# Coffin–Manson life of a solder bump from strain-driven crack growth

## Problem

A solder bump between a chip and its substrate is sheared back and forth by repeated, identical cycles. It contains a crack of initial length $a_0$. Its life $N$ is defined as the number of cycles in which the crack grows to a prescribed length $a_f > a_0$.

1. Show that the growth per cycle is proportional to the crack length if no other length enters the growth process.
2. With a power law for the dependence on strain, derive the life $N$.
3. Bring the result into Coffin–Manson form and identify its constants. State what happens if $a_f$ depends on the strain range.
4. Replace the linear dependence on crack length by a power $m$ and determine which part of the result changes.
5. Bound the error made by treating the number of cycles as continuous.
6. Find the failure condition for blocks of cycles with different strain ranges.
7. Evaluate the life of a model SnAg flip-chip bump.

## Conventions and premises

The symbol $\Delta\gamma_p$ denotes the plastic shear strain range: the largest minus the smallest plastic engineering shear strain within one cycle. It is a full range, not an amplitude, and it is a pure number. Cycles are counted by a pure number $n$, and $N$ is the value of $n$ at which $a = a_f$. The symbol $\ln$ is the natural logarithm.

The derivation uses these premises.

- **P1.** One crack, described by its length $a$, determines the life. At $n=0$ its length is $a_0>0$.
- **P2.** The loading is strain-driven: $\Delta\gamma_p$ is imposed on the bump and does not change as the crack grows. Except in part 6, it is the same in every cycle.
- **P3.** The growth per cycle depends on $a$, on $\Delta\gamma_p$ and on fixed dimensionless properties of the solder and the cycle. No second length, such as a grain size or the bump diameter, enters for $a_0\le a\le a_f$.
- **P4.** The dependence on strain is a power law with constants $C>0$ and $p>0$, which depend neither on $a$ nor on $n$ nor on $\Delta\gamma_p$.
- **P5.** The crack length is treated as a differentiable function of a continuous variable $n$. Part 5 removes this premise.
- **P6.** The lengths $a_0$ and $a_f$ are the same for all strain ranges that are compared. The end of part 3 relaxes this premise for $a_f$.

## Solution

### 1. Growth proportional to crack length

Let $G(a,\Delta\gamma_p)$ be the growth in one cycle. Both $G$ and $a$ are lengths, while the other arguments are pure numbers. If the unit of length is made smaller by a factor $\lambda>0$, the numerical values of $G$ and $a$ both grow by the factor $\lambda$, and the pure numbers stay as they are. The relation between the quantities cannot depend on the unit, so

$$G(\lambda a,\Delta\gamma_p)=\lambda\,G(a,\Delta\gamma_p)\qquad\text{for every }\lambda>0 .$$

Choose $\lambda=\ell/a$, where $\ell$ is any fixed length. Then

$$G(\ell,\Delta\gamma_p)=\frac{\ell}{a}\,G(a,\Delta\gamma_p)
\quad\Longrightarrow\quad
G(a,\Delta\gamma_p)=a\,\frac{G(\ell,\Delta\gamma_p)}{\ell}.$$

The fraction on the right does not contain $a$. It is a dimensionless function of the strain range, $f(\Delta\gamma_p)$. Premise P4 specifies this function as $f=C(\Delta\gamma_p)^p$, and P5 replaces the growth per cycle by a derivative:

$$\frac{da}{dn}=C(\Delta\gamma_p)^p\,a .$$

Since $da/dn$ and $a$ have the same dimension and $\Delta\gamma_p$ is a pure number, $C$ is a pure number too. It is convenient to define the fractional growth per cycle,

$$g=C(\Delta\gamma_p)^p ,$$

so that the growth law reads $da/dn=g\,a$.

### 2. Integration to the life

By P2 and P4, $g$ is constant and positive. The crack starts at $a_0>0$ and grows, hence $a$ never vanishes and both sides may be divided by it:

$$\frac{1}{a}\frac{da}{dn}=g .$$

Integrate over $n$ from $0$ to $N$. On the left, the substitution from $n$ to $a$ changes the limits to $a_0$ and $a_f$:

$$\int_{a_0}^{a_f}\frac{da}{a}=\int_0^N g\,dn
\quad\Longrightarrow\quad
\ln\frac{a_f}{a_0}=gN .$$

Solving for $N$ gives the life:

$$\boxed{\,N=\frac{\ln(a_f/a_0)}{C(\Delta\gamma_p)^p}\,}$$

The same integration with a variable upper limit gives the crack length during the life,

$$a(n)=a_0e^{gn}.$$

Its derivative is $g\,a_0e^{gn}=g\,a(n)$ and its initial value is $a_0$, as required. The function increases strictly, so it reaches $a_f$ once, at $n=N$.

Two consequences follow from the exponential.

- At half the life, $gn=\tfrac12\ln(a_f/a_0)$, and therefore $a(N/2)=\sqrt{a_0a_f}$. This is the geometric mean of the initial and final lengths.
- The length doubles whenever $gn$ increases by $\ln 2$. If the initial flaw is $2a_0$ instead of $a_0$, with $2a_0<a_f$, the life is shorter by $\ln 2/g$ cycles.

### 3. Coffin–Manson form

Introduce the abbreviation

$$\Lambda=\ln\frac{a_f}{a_0}>0 .$$

The logarithm of the life is

$$\ln N=\ln\frac{\Lambda}{C}-p\ln\Delta\gamma_p .$$

By P4 and P6, the first term on the right does not depend on the strain range. A plot of $\ln N$ against $\ln\Delta\gamma_p$ is a straight line of slope $-p$, which means

$$N\propto(\Delta\gamma_p)^{-p}.$$

The Coffin–Manson law is often written with the strain amplitude $\Delta\gamma_p/2$ and the number of reversals $2N$:

$$\frac{\Delta\gamma_p}{2}=\gamma_f'\,(2N)^{c}.$$

Here $\gamma_f'$ is the fatigue ductility coefficient in shear and $c$ the fatigue ductility exponent. To identify them, solve the life formula for the strain range and express $N$ by $2N$:

$$\Delta\gamma_p=\left(\frac{\Lambda}{CN}\right)^{1/p}
=\left(\frac{2\Lambda}{C}\right)^{1/p}(2N)^{-1/p}.$$

Division by 2 and comparison with the Coffin–Manson law give

$$c=-\frac1p,\qquad
\gamma_f'=\frac12\left(\frac{2\Lambda}{C}\right)^{1/p}.$$

The coefficient $\gamma_f'$ therefore contains the initial and final crack lengths, whereas the exponent $c$ does not.

**What life tests determine.** Let two strain ranges $\Delta\gamma_1\neq\Delta\gamma_2$ have the lives $N_1$ and $N_2$. Dividing the two life formulas cancels $\Lambda/C$, and taking the logarithm gives

$$p=\frac{\ln(N_1/N_2)}{\ln(\Delta\gamma_2/\Delta\gamma_1)} .$$

Either life then fixes the ratio $\Lambda/C=N_i(\Delta\gamma_i)^p$. It does not fix $C$ and $\Lambda$ separately, since multiplying both by the same factor leaves every life unchanged. Knowledge of $a_0$ and $a_f$ supplies $\Lambda$ and thereby $C$.

**Final length that depends on strain.** Suppose that $a_f=A(\Delta\gamma_p)^{-q}$, with constants $A>0$ and $q$, while $a_0$ stays fixed and $a_f>a_0$. Then

$$\Lambda=\ln\frac{A}{a_0}-q\ln\Delta\gamma_p ,\qquad
\frac{d\Lambda}{d\ln\Delta\gamma_p}=-q .$$

Differentiating $\ln N=\ln\Lambda-\ln C-p\ln\Delta\gamma_p$ gives the local slope

$$\frac{d\ln N}{d\ln\Delta\gamma_p}=-p-\frac{q}{\Lambda}.$$

For $q\neq0$, $\Lambda$ varies with the strain range and so does the slope. The life is then no longer a single power of $\Delta\gamma_p$.

### 4. A different power of the crack length

Now drop P3 and let the growth vary as $a^m$ with a constant $m\neq1$. A second length is then needed for dimensional consistency. Take a fixed reference length equal to the common initial length $a_0$:

$$\frac{da}{dn}=C(\Delta\gamma_p)^p\,a_0\left(\frac{a}{a_0}\right)^m .$$

With $u=a/a_0$ this becomes $du/dn=g\,u^m$. Separation of variables, with $u$ running from $1$ to $r=a_f/a_0$, gives

$$N_m=\frac1g\int_1^r u^{-m}\,du
=\frac{r^{1-m}-1}{(1-m)\,C(\Delta\gamma_p)^p}.$$

The strain range appears again as $(\Delta\gamma_p)^{-p}$. The exponent of the Coffin–Manson law thus follows from the product form of the growth law, in which a function of strain multiplies a function of length. The linear dependence on $a$ determines the logarithmic prefactor.

The earlier result must return for $m\to1$. Put $z=1-m$ and expand the exponential:

$$\frac{r^{z}-1}{z}=\frac{e^{z\ln r}-1}{z}
=\ln r+\frac{z(\ln r)^2}{2}+\dots\;\longrightarrow\;\ln r
\qquad(z\to0).$$

Hence $N_m\to\ln(a_f/a_0)/g=N$, in agreement with part 2.

### 5. Whole cycles instead of a continuous count

Return to P3 and drop P5. Let the crack grow in steps, each equal to $g$ times the length at the start of the cycle:

$$a_{k+1}=a_k+g\,a_k=(1+g)\,a_k
\quad\Longrightarrow\quad
a_k=a_0(1+g)^k .$$

Setting $a_0(1+g)^k=a_f$ and solving for a real number $k=N_d$ gives

$$N_d=\frac{\Lambda}{\ln(1+g)} .$$

The crack has reached $a_f$ after the smallest whole number of cycles that is not below $N_d$.

To compare $N_d$ with $N=\Lambda/g$, write the logarithm as an integral:

$$\ln(1+g)=\int_0^g\frac{dt}{1+t}.$$

For $0<t<g$ the integrand lies between $1/(1+g)$ and $1$. Multiplication by the length $g$ of the interval yields

$$\frac{g}{1+g}<\ln(1+g)<g .$$

All three terms are positive. Taking reciprocals reverses the inequalities, and multiplying by $\Lambda$ gives

$$\frac{\Lambda}{g}<N_d<\frac{\Lambda}{g}(1+g)
\quad\Longrightarrow\quad
N<N_d<N+\Lambda .$$

The continuous formula underestimates $N_d$ by less than $\Lambda$ cycles, and the relative difference $(N_d-N)/N$ is less than $g$. For stepwise growth the Coffin–Manson law is therefore the limiting form for $g\to0$.

### 6. Blocks with different strain ranges

Use the continuous description again. Let block $i$ consist of $n_i$ cycles with strain range $\Delta\gamma_i$, and let $C$ and $p$ be the same in all blocks. Within block $i$, the growth law reads

$$\frac{d\ln a}{dn}=C(\Delta\gamma_i)^p .$$

The right side is constant, so the block raises $\ln a$ by $C(\Delta\gamma_i)^pn_i$, whatever the crack length at its start. The crack reaches $a_f$ at the end of the last block if these increments add up to $\Lambda$:

$$\sum_i C(\Delta\gamma_i)^p\,n_i=\Lambda .$$

Let $N_i=\Lambda/[C(\Delta\gamma_i)^p]$ be the life under strain range $\Delta\gamma_i$ alone. Division of the sum by $\Lambda$ gives

$$\sum_i\frac{n_i}{N_i}=1 .$$

This is the Palmgren–Miner rule. A sum does not depend on the order of its terms, so in this model the order of the blocks has no influence on failure.

### 7. Numerical illustration: model SnAg flip-chip bump

The bump has an initial flaw of $a_0=$ 1 µm. Its life is defined by growth to $a_f=$ 20 µm, and each cycle imposes a given plastic shear strain range of $\Delta\gamma_p=$ 0.02. The growth parameters are assumed: $p=$ 2 and $C=$ 5. Premises P1 to P6 are taken to hold up to $a_f$. The numbers below are results of this model, not measured properties of SnAg.

**Logarithm of the length ratio.** 
$\Lambda=\ln(a_f/a_0)=$ 2.996.

**Fractional growth per cycle.** 
$g=C(\Delta\gamma_p)^p=$ 0.00200. 
The growth rate $g\,a$ is 2.0 nm per cycle at the initial length and 40 nm per cycle at the final length.

**Life.** 
$N=\Lambda/g=$ 1498 cycles. 
At half this life the crack length is $\sqrt{a_0a_f}=$ 4.47 µm.

**Whole cycles.** 
The stepwise law of part 5 gives $N_d=$ 1499.4, so the final length is reached in cycle number 1500. The difference $N_d-N$ is 1.50 cycles, which is less than $\Lambda$, as the bound requires.

**Coffin–Manson constants.** 
$c=-1/p=$ −0.50 and $\gamma_f'=\tfrac12(2\Lambda/C)^{1/p}=$ 0.547. 
Inserting the life into $\gamma_f'(2N)^c$ returns 0.0100, which is half the imposed strain range.

**Sensitivity.** 
Doubling the strain range at the same crack lengths multiplies the life by $2^{-p}$ and leaves 374 cycles. Doubling the initial flaw at the original strain range removes $\ln2/g$ cycles and leaves 1151 cycles. In this model bump, doubling the strain range therefore shortens the life more than doubling the flaw.

An initial flaw of 1 µm is compared with one of 2 µm in the plot of life against strain range, with $a_f=$ 20 µm, $p=$ 2 and $C=$ 5 held fixed. On logarithmic axes the two lives form parallel straight lines of slope $-p$: the larger flaw lowers the life by the same factor at every strain range and leaves the Coffin–Manson exponent unchanged.

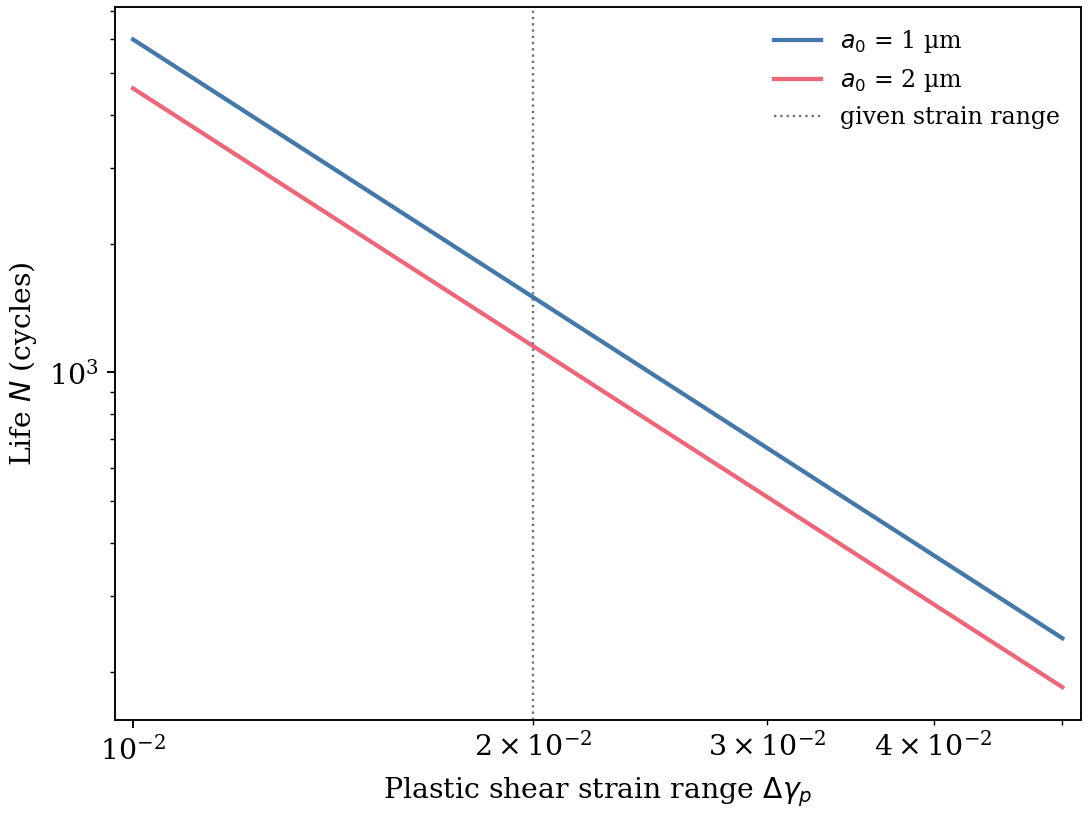

The life of the model bump under the stated cycle is $N=$ **1498 cycles**.